**Equal radii in the roughness of merged hemispheres**

Hemispheres of radius $R$ stand on Poisson sites of density $N$ on a flat plane. The height $h$ of their upper envelope is zero on bare plane. With $x=R\sqrt{\pi N}$ and $F(x)=e^{-x^2}\int_0^x e^{t^2}dt$,

$$\langle h\rangle=R-\frac{F(x)}{\sqrt{\pi N}},\qquad \sigma_0\to\frac{1}{2\pi N R}\quad(x\to\infty),$$

where $\sigma_0$ is the rms roughness.

**At "equal radius".** Let each site carry its own radius $\rho$, independent of the other radii and of all positions. A point has $h\le z$ if every site of radius $\rho>z$ lies outside a disc of area $\pi(\rho^2-z^2)$ around it. The Poisson void probability is therefore

$$P(h\le z)=\exp\!\big[-\pi N\,\langle(\rho^2-z^2)_+\rangle\big],$$

where $(\cdot)_+$ keeps positive values and sets negative ones to zero. Equal radii enter here: they reduce the average to $(R^2-z^2)_+$.

**At "rms roughness".** For equal radii, $\langle h^n\rangle=\int_0^\infty nz^{n-1}[1-P(h\le z)]\,dz$ gives the stated mean and $\langle h^2\rangle=R^2-(1-e^{-x^2})/(\pi N)$. Hence

$$\sigma_0^2=\frac{2xF-1-F^2+e^{-x^2}}{\pi N}.$$

Inserting $F=1/(2x)+1/(4x^3)+O(x^{-5})$ leaves $1/(4x^2)$ in the numerator, which is the stated limit.

**If the radii differ.** Put $\rho=R+\delta$ with $\langle\delta\rangle=0$, $\langle\delta^2\rangle=s^2$ and $|\delta|$ bounded by a fixed multiple of $s$. Let $s$ be small against both $R$ and $1/(\pi NR)$; orders in $s$ are meant at fixed $R$ and $N$. The average in the exponent changes by

$$W(z)=\langle(\rho^2-z^2)_+\rangle-(R^2-z^2)_+.$$

$W$ is $O(s^2)$ below the smallest radius and $O(s)$ in a band of width $O(s)$ around $R$. Terms in $W^2$ thus integrate to $O(s^3)$, and the linear term suffices to order $s^2$. With $\varphi(z)=\exp[-\pi N(R^2-z^2)_+]$ and

$$J_n(\rho)=\int_0^\rho nz^{n-1}\varphi(z)(\rho^2-z^2)\,dz,$$

the change is

$$\Delta\langle h^n\rangle=\pi N\,\langle J_n(R+\delta)-J_n(R)\rangle=\tfrac12\pi N s^2J_n''(R)+O(s^3).$$

Differentiating twice, with $\varphi(R)=1$,

$$J_n''(R)=2\int_0^R nz^{n-1}\varphi\,dz+2nR^n.$$

To order $s^2$ this yields

$$\Delta\langle h\rangle=s^2\sqrt{\pi N}\,(x+F),\qquad \Delta\langle h^2\rangle=s^2(2x^2+1-e^{-x^2}).$$

Subtracting $2\langle h\rangle\Delta\langle h\rangle=2s^2(x^2-F^2)$ gives

$$\boxed{\sigma^2=\sigma_0^2+s^2\left(1-e^{-x^2}+2F^2\right)+O(s^3)}$$

The bracket tends to 1 as $x\to\infty$. For large $x$ and $s\ll1/(\pi NR)$, the variance of the radii therefore adds, to leading order, to that of the equal-radius surface.

The expansion to order $s^2$ is compared here with direct integration for radii $R\pm s$ of equal probability, as a function of $s$ at fixed $R$ = 100 nm and $N$ = 10¹¹ cm$^{-2}$. Both curves start from $\sigma_0$ and stay close while $s\ll1/(\pi NR)$. As $s$ approaches $1/(\pi NR)$ = 3.18 nm, the expansion clearly overestimates the roughness.

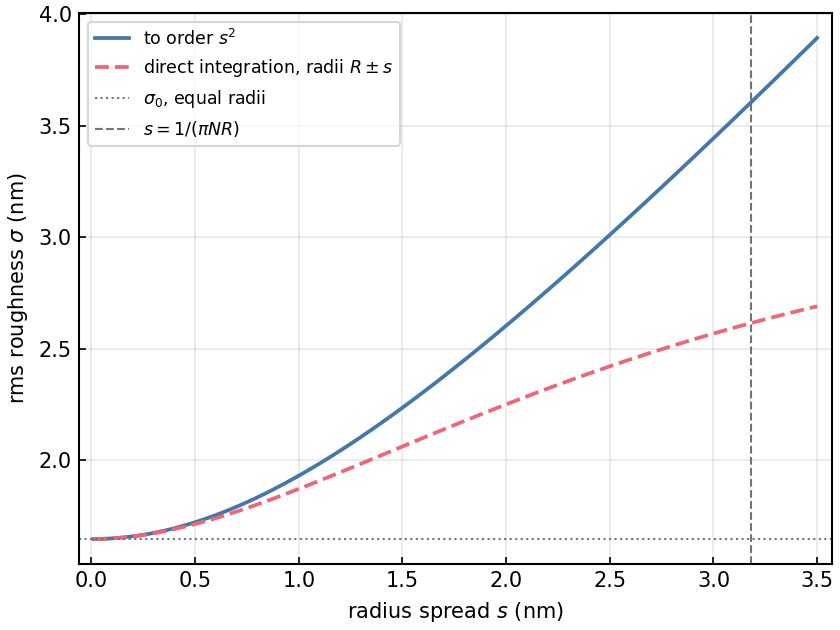

**For copper on palladium sites.** Take $R$ = 100 nm, $N$ = 10¹¹ cm$^{-2}$ and an assumed radius spread $s$ = 0.5 nm. In this model:

| Quantity | Value |
|---|---|
| $x$ | 5.60 |
| $1/(2\pi NR)$ | 1.59 nm |
| $\sigma_0$, full expression | 1.65 nm |
| $\sigma$, to order $s^2$ | 1.72 nm |
| $\sigma$, integrated directly for radii $R\pm s$ with equal probability | 1.71 nm |

The second-order correction raises the rms roughness by 4.6% and the mean height by 0.080 nm.